\section{Polarisation ratio of absorption in a subwavelength nanowire grating}

The absorber of a superconducting nanowire single-photon detector is modelled here as a periodic grating of parallel wires embedded in a dielectric. The wires run along $y$, repeat along $x$ with period $p$, and occupy $0<z<d$. Their cross-section is a rectangle of height $d$ and width $w=fp$, with fill factor $0<f<1$. A plane wave of vacuum wavelength $\lambda$ travels along $+z$ and meets the grating at normal incidence. The label $\parallel$ denotes an incident electric field along the wires ($y$), and $\perp$ one across them ($x$).

We use SI units and the time dependence $e^{-i\omega t}$, with $k_0=\omega/c=2\pi/\lambda$. Both materials are linear, local, isotropic and non-magnetic. The wires have the relative permittivity $\varepsilon=\varepsilon'+i\varepsilon''$ with $\varepsilon''>0$. The host fills the gaps and both half-spaces; it is lossless, with real permittivity $\varepsilon_g>0$ and refractive index $n_g=\sqrt{\varepsilon_g}$. The treatment of the grating rests on two geometrical premises.
\begin{enumerate}
\item[(i)] The period is subwavelength: $k_0p\,|\varepsilon_a|^{1/2}\ll1$, where $\varepsilon_a$ stands for $\varepsilon$, for $\varepsilon_g$ and for each effective permittivity found below. Fields and losses are taken in the limit $p\to0$ at fixed wavelength, permittivities and fill factor.
\item[(ii)] The wires are tall: $d\gg p$. The grating is treated as a slice of an unbounded stack of alternating plates, and the fringing fields at its top and bottom faces are left out.
\end{enumerate}

\subsection*{Problem 1. Fields in the wires and in the gaps}

Let a bar denote the average over one period. For each polarisation, find the field $E_w$ in the wires in terms of the mean field $\bar E$, and the effective permittivity defined by $\bar D=\varepsilon_0\varepsilon_\alpha\bar E$, where $\alpha$ is $\parallel$ or $\perp$.

\paragraph{Solution.}
By premise (i) the fields within one period are quasi-static, so that $\nabla\times\mathbf E=0$ and $\nabla\cdot\mathbf D=0$. By premise (ii) they vary on this scale with $x$ alone. The two equations then give $\partial_xE_y=0$ and $\partial_xD_x=0$.

For a field along the wires, $E_y$ has the same value in wire and gap. Averaging $D_y$ with the weights $f$ and $1-f$ gives
\begin{equation}
E_w=\bar E,\qquad \varepsilon_\parallel=f\varepsilon+(1-f)\varepsilon_g .
\label{eq:par}
\end{equation}
For a field across the wires, $D_x$ is the uniform quantity. The wire field $E_w$ and the gap field $E_g$ therefore obey
\begin{equation}
\varepsilon E_w=\varepsilon_gE_g,\qquad fE_w+(1-f)E_g=\bar E .
\end{equation}
The solution of this pair is
\begin{equation}
E_w=\frac{\varepsilon_g}{Q}\,\bar E,\qquad E_g=\frac{\varepsilon}{Q}\,\bar E,\qquad Q=f\varepsilon_g+(1-f)\varepsilon .
\label{eq:fields}
\end{equation}
The denominator cannot vanish, because $\operatorname{Im}Q=(1-f)\varepsilon''>0$. From $\bar D=\varepsilon_0\varepsilon E_w$ we obtain
\begin{equation}
\varepsilon_\perp=\frac{\varepsilon\varepsilon_g}{Q}
=\left(\frac{f}{\varepsilon}+\frac{1-f}{\varepsilon_g}\right)^{-1}.
\label{eq:perp}
\end{equation}

\subsection*{Problem 2. The grating as a medium for waves}

Seek solutions of Maxwell's equations in the unbounded stack that are proportional to $e^{ik_0Nz}$ and periodic in $x$, as required by an incident wave that has the same phase at every wire. Show that for a small period $N^2=\varepsilon_\alpha$, and that the mean fields are those of a plane wave in a homogeneous medium.

\paragraph{Solution.}
Label the wire by $j=1$ and the gap by $j=2$, so that $\varepsilon_1=\varepsilon$, $\varepsilon_2=\varepsilon_g$, $w_1=fp$ and $w_2=(1-f)p$. Take $\psi=E_y$ for the parallel polarisation and $\psi=H_y$ for the perpendicular one. In each layer
\begin{equation}
\partial_x^2\psi+q_j^2\psi=0,\qquad q_j^2=k_0^2(\varepsilon_j-N^2).
\end{equation}
Continuity of the tangential fields at the side walls makes $\psi$ and $\sigma_j^{-1}\partial_x\psi$ continuous, with $\sigma_j=1$ for $\parallel$ and $\sigma_j=\varepsilon_j$ for $\perp$. This pair of quantities is carried across layer $j$ by the matrix
\begin{equation}
M_j=\begin{pmatrix}\cos\phi_j&(\sigma_j/q_j)\sin\phi_j\\ -(q_j/\sigma_j)\sin\phi_j&\cos\phi_j\end{pmatrix},
\qquad \phi_j=q_jw_j .
\end{equation}
A periodic solution is an eigenvector of $M_2M_1$ with eigenvalue 1. Since the determinant is 1, the trace must equal 2, which gives
\begin{equation}
\cos\phi_1\cos\phi_2-\frac12\left(\frac{q_1\sigma_2}{q_2\sigma_1}+\frac{q_2\sigma_1}{q_1\sigma_2}\right)\sin\phi_1\sin\phi_2=1 .
\end{equation}
For the mode whose $N$ stays finite as $p\to0$, both phases are small. The terms of second order in the phases factorise:
\begin{equation}
(\sigma_1w_1+\sigma_2w_2)\left(\frac{q_1^2w_1}{\sigma_1}+\frac{q_2^2w_2}{\sigma_2}\right)=0 .
\end{equation}
The first factor is $p$ for $\parallel$ and $p\varepsilon_\parallel$ for $\perp$, and neither is zero. The second factor must vanish, so that
\begin{equation}
N^2=\frac{w_1\varepsilon_1/\sigma_1+w_2\varepsilon_2/\sigma_2}{w_1/\sigma_1+w_2/\sigma_2}.
\end{equation}
With $\sigma_j=1$ this is $\varepsilon_\parallel$ of Eq.~\eqref{eq:par}, and with $\sigma_j=\varepsilon_j$ it is $\varepsilon_\perp$ of Eq.~\eqref{eq:perp}.

When Faraday's law is averaged over a period, the $x$ derivatives drop out by periodicity. What remains is $\mu_0c\,\bar H_x=-N\bar E_y$ and $\mu_0c\,\bar H_y=N\bar E_x$, the relations for a plane wave in a non-magnetic medium of index $N$. Under premise (ii), and in the limit $p\to0$ at fixed wavelength, permittivities and fill factor, the grating thus acts as a homogeneous layer of thickness $d$ and permittivity $\varepsilon_\alpha$.

\subsection*{Problem 3. The ratio of the effective losses}

Find $\mathcal R=\operatorname{Im}\varepsilon_\parallel/\operatorname{Im}\varepsilon_\perp$. Show that the loss of the effective medium equals the power dissipated in the wires.

\paragraph{Solution.}
Since $\varepsilon_g$ is real, Eq.~\eqref{eq:par} gives $\operatorname{Im}\varepsilon_\parallel=f\varepsilon''$. In Eq.~\eqref{eq:perp} we multiply numerator and denominator by $Q^*$:
\begin{equation}
\varepsilon_\perp=\frac{f\varepsilon_g^2\,\varepsilon+(1-f)\varepsilon_g|\varepsilon|^2}{|Q|^2}.
\end{equation}
The second term of the numerator is real, and hence
\begin{equation}
\operatorname{Im}\varepsilon_\perp=\frac{f\varepsilon''\varepsilon_g^2}{|Q|^2}.
\label{eq:imperp}
\end{equation}
The common factor $f\varepsilon''$ cancels in the ratio, leaving
\begin{equation}
\mathcal R=\frac{\operatorname{Im}\varepsilon_\parallel}{\operatorname{Im}\varepsilon_\perp}
=\frac{|f\varepsilon_g+(1-f)\varepsilon|^2}{\varepsilon_g^2}.
\label{eq:ratio}
\end{equation}

By Poynting's theorem the time-averaged power dissipated per unit volume of wire is $\frac12\omega\varepsilon_0\varepsilon''|E_w|^2$. The gaps dissipate nothing, so the mean over a period is
\begin{equation}
\bar P=\tfrac12\omega\varepsilon_0f\varepsilon''|E_w|^2
=\tfrac12\omega\varepsilon_0\operatorname{Im}\varepsilon_\alpha\,|\bar E|^2 .
\label{eq:power}
\end{equation}
The second equality follows from Eq.~\eqref{eq:par} for $\parallel$, and from Eqs.~\eqref{eq:fields} and \eqref{eq:imperp} for $\perp$. The effective loss is therefore the dissipation in the wires, and $\mathcal R$ is the ratio of the two values of $|E_w|^2$ at equal mean fields.

\subsection*{Problem 4. Fill factor and wire shape}

(a) Express $\mathcal R$ through the contrast $\chi=\varepsilon/\varepsilon_g-1=\chi'+i\chi''$, and decide which polarisation has the greater loss.

(b) Consider instead one isolated wire of elliptical cross-section, with semi-axes $a=w/2$ along $x$ and $b=d/2$ along $z$, both small compared with the wavelengths in wire and host. By the electrostatic theorem for ellipsoids, a uniform applied field $E_0$ produces a uniform interior field. This equals $E_0$ for a field along the wire and $E_0/(1+L_{\rm ell}\chi)$ for a field along $x$, with the depolarisation factor
\begin{equation}
L_{\rm ell}=\frac{ab}{2}\int_0^\infty\frac{ds}{(s+a^2)^{3/2}(s+b^2)^{1/2}} .
\end{equation}
Find the ratio of the dissipated powers and compare it with that of the grating.

\paragraph{Solution.}
(a) From its definition, $Q/\varepsilon_g=1+(1-f)\chi$. The wire field in Eq.~\eqref{eq:fields} is then $\bar E/(1+L\chi)$ with the depolarisation factor $L=1-f$, and
\begin{equation}
\mathcal R=|1+L\chi|^2=1+2L\chi'+L^2|\chi|^2 .
\label{eq:depol}
\end{equation}
As $f\to1$ the gaps close and $\mathcal R\to1$; as $f\to0$, $\mathcal R\to|\varepsilon|^2/\varepsilon_g^2$. If $\varepsilon'\ge\varepsilon_g$, then $\chi'\ge0$, so $\mathcal R$ exceeds 1 at every fill factor and falls monotonically as $f$ grows. If $\varepsilon'<\varepsilon_g$, the term linear in $L$ is negative, and the perpendicular polarisation has the greater loss at those fill factors for which
\begin{equation}
1-f<-\frac{2\chi'}{|\chi|^2}.
\end{equation}

(b) For $a\ne b$ the integrand is the derivative of $2(a^2-b^2)^{-1}[(s+b^2)/(s+a^2)]^{1/2}$. The integral is thus $2/[a(a+b)]$, a value that extends to $a=b$ by continuity. The dissipation is proportional to the squared interior field, so at equal applied fields
\begin{equation}
L_{\rm ell}=\frac{d}{w+d},\qquad \mathcal R_{\rm ell}=\left|1+\frac{d}{w+d}\,\chi\right|^2 .
\label{eq:ellipse}
\end{equation}
For a tall ellipse, $d/w\to\infty$, this tends to $|\varepsilon|^2/\varepsilon_g^2$, the dilute limit of Eq.~\eqref{eq:depol}. For a flat one, $d/w\to0$, it tends to 1. The ratio thus depends on the shape of the cross-section as well as on the permittivities, and the shape enters Eq.~\eqref{eq:ratio} through premise (ii).

\subsection*{Problem 5. Absorption by an optically weak grating}

The absorptance $A_\alpha$ is the fraction of the incident power dissipated in the grating. Find a condition under which $A_\parallel/A_\perp=\mathcal R$, and the first correction to this ratio in powers of the thickness of the homogeneous layer.

\paragraph{Solution.}
Write $E(z)$ for the mean field and $E_0e^{ikz}$ for the incident wave, with $k=n_gk_0$. The incident intensity is $\frac12\varepsilon_0cn_g|E_0|^2$. Integrating Eq.~\eqref{eq:power} through the layer and dividing by this intensity gives
\begin{equation}
A_\alpha=\frac{k_0\operatorname{Im}\varepsilon_\alpha}{n_g}\int_0^d\left|\frac{E(z)}{E_0}\right|^2dz .
\label{eq:absint}
\end{equation}
The field obeys $\partial_z^2E+k^2E=-k_0^2(\varepsilon_\alpha-\varepsilon_g)E$ inside the layer, and the same equation with zero on the right outside it. The outgoing Green function $G=(i/2k)e^{ik|z-z'|}$ satisfies $\partial_z^2G+k^2G=-\delta(z-z')$. With it the wave equation becomes
\begin{equation}
E(z)=E_0e^{ikz}+\frac{i\eta_\alpha}{d}\int_0^de^{ik|z-z'|}E(z')\,dz',
\qquad
\eta_\alpha=\frac{k_0d\,(\varepsilon_\alpha-\varepsilon_g)}{2n_g}.
\label{eq:inteq}
\end{equation}
Let $E_{\max}$ be the largest value of $|E|$ in the layer. The last term of the integral equation has a modulus of at most $|\eta_\alpha|E_{\max}$, so $E_{\max}\le|E_0|+|\eta_\alpha|E_{\max}$. For $|\eta_\alpha|<1$ it follows that
\begin{equation}
\left|E(z)-E_0e^{ikz}\right|\le\frac{|\eta_\alpha|}{1-|\eta_\alpha|}\,|E_0| .
\end{equation}
We call the grating optically weak when $|\eta_\parallel|\ll1$ and $|\eta_\perp|\ll1$. The mean field then equals the incident field up to a relative correction of order $|\eta_\alpha|$, and to leading order Eq.~\eqref{eq:absint} gives
\begin{equation}
A_\alpha\simeq\frac{k_0d}{n_g}\operatorname{Im}\varepsilon_\alpha=2\operatorname{Im}\eta_\alpha,
\qquad
\frac{A_\parallel}{A_\perp}\simeq\mathcal R .
\label{eq:weak}
\end{equation}
For equal incident fields, Eq.~\eqref{eq:ratio} is therefore the ratio of the powers absorbed by an optically weak grating.

To find the correction, note that both $\eta_\alpha$ and $kd$ are proportional to $d$. One iteration of Eq.~\eqref{eq:inteq} gives $E/E_0=1+ikz+i\eta_\alpha+O(d^2)$ in the layer, whence $|E/E_0|^2=1-2\operatorname{Im}\eta_\alpha+O(d^2)$. Inserting this in Eq.~\eqref{eq:absint} for each polarisation yields
\begin{equation}
\frac{A_\parallel}{A_\perp}=\mathcal R\left[1-\gamma d+O(d^2)\right],
\qquad
\gamma=\frac{k_0f\varepsilon''}{n_g}\left(1-\frac1{\mathcal R}\right).
\label{eq:corr}
\end{equation}
This expansion refers to the homogeneous layer, for which the limit $p/d\to0$ has been taken first. For $\mathcal R>1$ the first correction lowers the absorption ratio.

\subsection*{Problem 6. A grating of arbitrary optical strength}

Keep premises (i) and (ii), but drop the condition on $\eta_\alpha$. Find $A_\alpha$ in closed form.

\paragraph{Solution.}
Define the relative index $m=(\varepsilon_\alpha/\varepsilon_g)^{1/2}$, with $\operatorname{Im}m>0$, and the phase thickness $\beta=mkd$. The field is $E_0(e^{ikz}+re^{-ikz})$ for $z<0$ and $E_0te^{ik(z-d)}$ for $z>d$. Continuity of the tangential electric and magnetic fields makes $E$ and $\partial_zE$ continuous. Matching at $z=d$ fixes the field in the layer:
\begin{equation}
E(z)=E_0t\left\{\cos[mk(z-d)]+\frac{i}{m}\sin[mk(z-d)]\right\}.
\end{equation}
Matching at $z=0$ then requires
\begin{equation}
1+r=t\left(\cos\beta-\frac{i}{m}\sin\beta\right),\qquad
1-r=t\,(\cos\beta-im\sin\beta).
\end{equation}
The sum and the difference of these equations give
\begin{equation}
t=\frac{1}{\cos\beta-\frac{i}{2}(m+m^{-1})\sin\beta},\qquad
r=\frac{i}{2}(m-m^{-1})\,t\sin\beta .
\end{equation}
The same lossless medium lies on both sides, so conservation of energy gives $A_\alpha=1-|r|^2-|t|^2$, or
\begin{equation}
A_\alpha=1-\frac{1+\frac14\left|(m-m^{-1})\sin\beta\right|^2}{\left|\cos\beta-\frac{i}{2}(m+m^{-1})\sin\beta\right|^2}.
\label{eq:slab}
\end{equation}

\subsection*{Problem 7. WSi wires with one-third fill in silicon dioxide}

Model WSi wires in silicon dioxide at $\lambda=1550$~nm by the assumed permittivities $\varepsilon=10+30\,i$ for the wires and $\varepsilon_g=2.1$ for the oxide. All numbers below are results of this model. The fill factor is $f=1/3$.

(a) Find the effective permittivities and $\mathcal R$.

(b) Compare $\mathcal R$ with the ratio for an isolated flat wire of elliptical cross-section, 100~nm wide and 5~nm high.

(c) Find the range of $p$ and $d$ in which $\mathcal R$ is the absorption ratio of the grating.

(d) Evaluate the absorptances for heights of 10, 30, 100 and 300~nm, under premises (i) and (ii).

\paragraph{Solution.}
(a) Equations~\eqref{eq:par} and \eqref{eq:perp} give
\begin{equation}
\varepsilon_\parallel=4.73+10\,i,\qquad
\varepsilon_\perp=3.11+0.0971\,i .
\end{equation}
At one-third fill, $Q=(\varepsilon_g+2\varepsilon)/3$, and Eq.~\eqref{eq:ratio} becomes
\begin{equation}
\mathcal R=\frac{(\varepsilon_g+2\varepsilon')^2+4\varepsilon''^2}{9\varepsilon_g^2}=103.
\end{equation}
The ratio exceeds 1, as Problem 4 requires for $\varepsilon'>\varepsilon_g$. In terms of fields, $|E_w/\bar E|$ is 1 for the parallel polarisation and $\varepsilon_g/|Q|=0.0985$ for the perpendicular one.

(b) The contrast is $\chi=3.76+14.3\,i$, and the flat wire has $L_{\rm ell}=0.0476$, against $L=2/3$ for the grating of tall wires. Equation~\eqref{eq:ellipse} gives $\mathcal R_{\rm ell}=1.85$, less than a tenth of $\mathcal R$ for the same pair of permittivities.

(c) Of the four permittivities in premise (i), $\varepsilon$ has the largest modulus, so it sets the condition on the period. For optical weakness write $|\eta_\alpha|=d/d_\alpha$, with
\begin{equation}
d_\alpha=\frac{2n_g}{k_0|\varepsilon_\alpha-\varepsilon_g|},\qquad
d_\parallel=69.1\ \text{nm},\qquad d_\perp=702\ \text{nm}.
\end{equation}
The parallel polarisation imposes the stricter limit. The three conditions together read
\begin{equation}
p\ll\frac{1}{k_0|\varepsilon|^{1/2}}=43.9\ \text{nm},\qquad
p\ll d\ll69.1\ \text{nm}.
\label{eq:range}
\end{equation}
In this range Eq.~\eqref{eq:corr} puts the absorption ratio below $\mathcal R$ by the first-order fraction $\gamma d$, where $1/\gamma=36.1$~nm.

(d) Equation~\eqref{eq:slab} gives the following values.
\begin{center}
\begin{tabular}{ccccc}
\hline
$d$ (nm) & $|\eta_\parallel|$ & $A_\parallel$ (\%) & $A_\perp$ (\%) & $A_\parallel/A_\perp$\\
\hline
10 & 0.145 & 21.5 & 0.271 & 79.4\\
30 & 0.434 & 41.3 & 0.803 & 51.4\\
100 & 1.45 & 53.8 & 2.48 & 21.7\\
300 & 4.34 & 75.9 & 6.15 & 12.4\\
\hline
\end{tabular}
\end{center}
Both absorptances rise from row to row, while their ratio falls and lies below $\mathcal R$ in every row. By Eq.~\eqref{eq:absint}, the factor between $A_\parallel/A_\perp$ and $\mathcal R$ is the ratio of the depth averages of $|E|^2$ for the two polarisations at equal incident fields; it is 0.771 in the first row and 0.120 in the last. The model grating of WSi in silicon dioxide thus has the effective loss ratio $\mathcal R=103$ at all four heights, and its absorption ratio approaches this value under the conditions of Eq.~\eqref{eq:range}.

The height $d$ is varied in the figure at fixed $\lambda=1550$~nm, $f=1/3$ and permittivities, and the ratio $A_\parallel/A_\perp$ from Eq.~\eqref{eq:slab} is compared with the first-order form of Eq.~\eqref{eq:corr}, both under premises (i) and (ii). The two curves approach $\mathcal R=103$ for small $d$, but the first-order form falls too fast and reaches zero at $d=1/\gamma=36.1$~nm. At $d_\parallel=69.1$~nm, where $|\eta_\parallel|=1$, the full ratio is already well below half of $\mathcal R$.

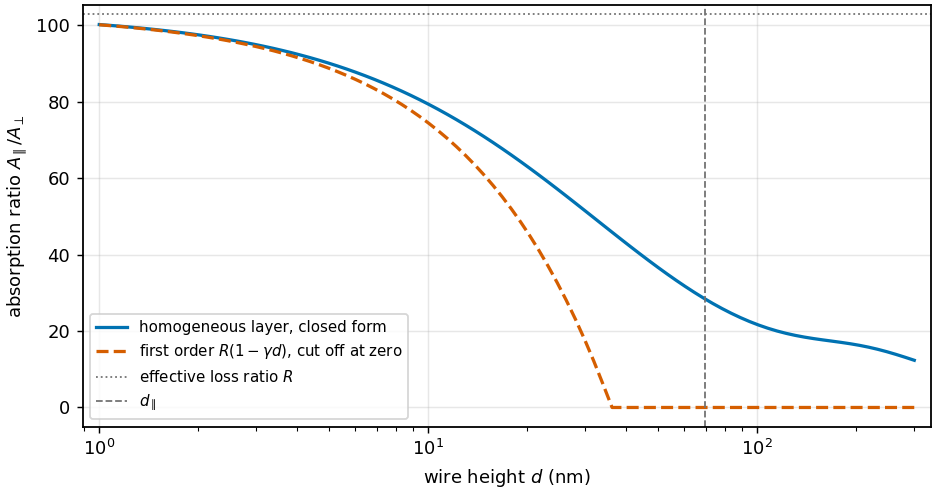

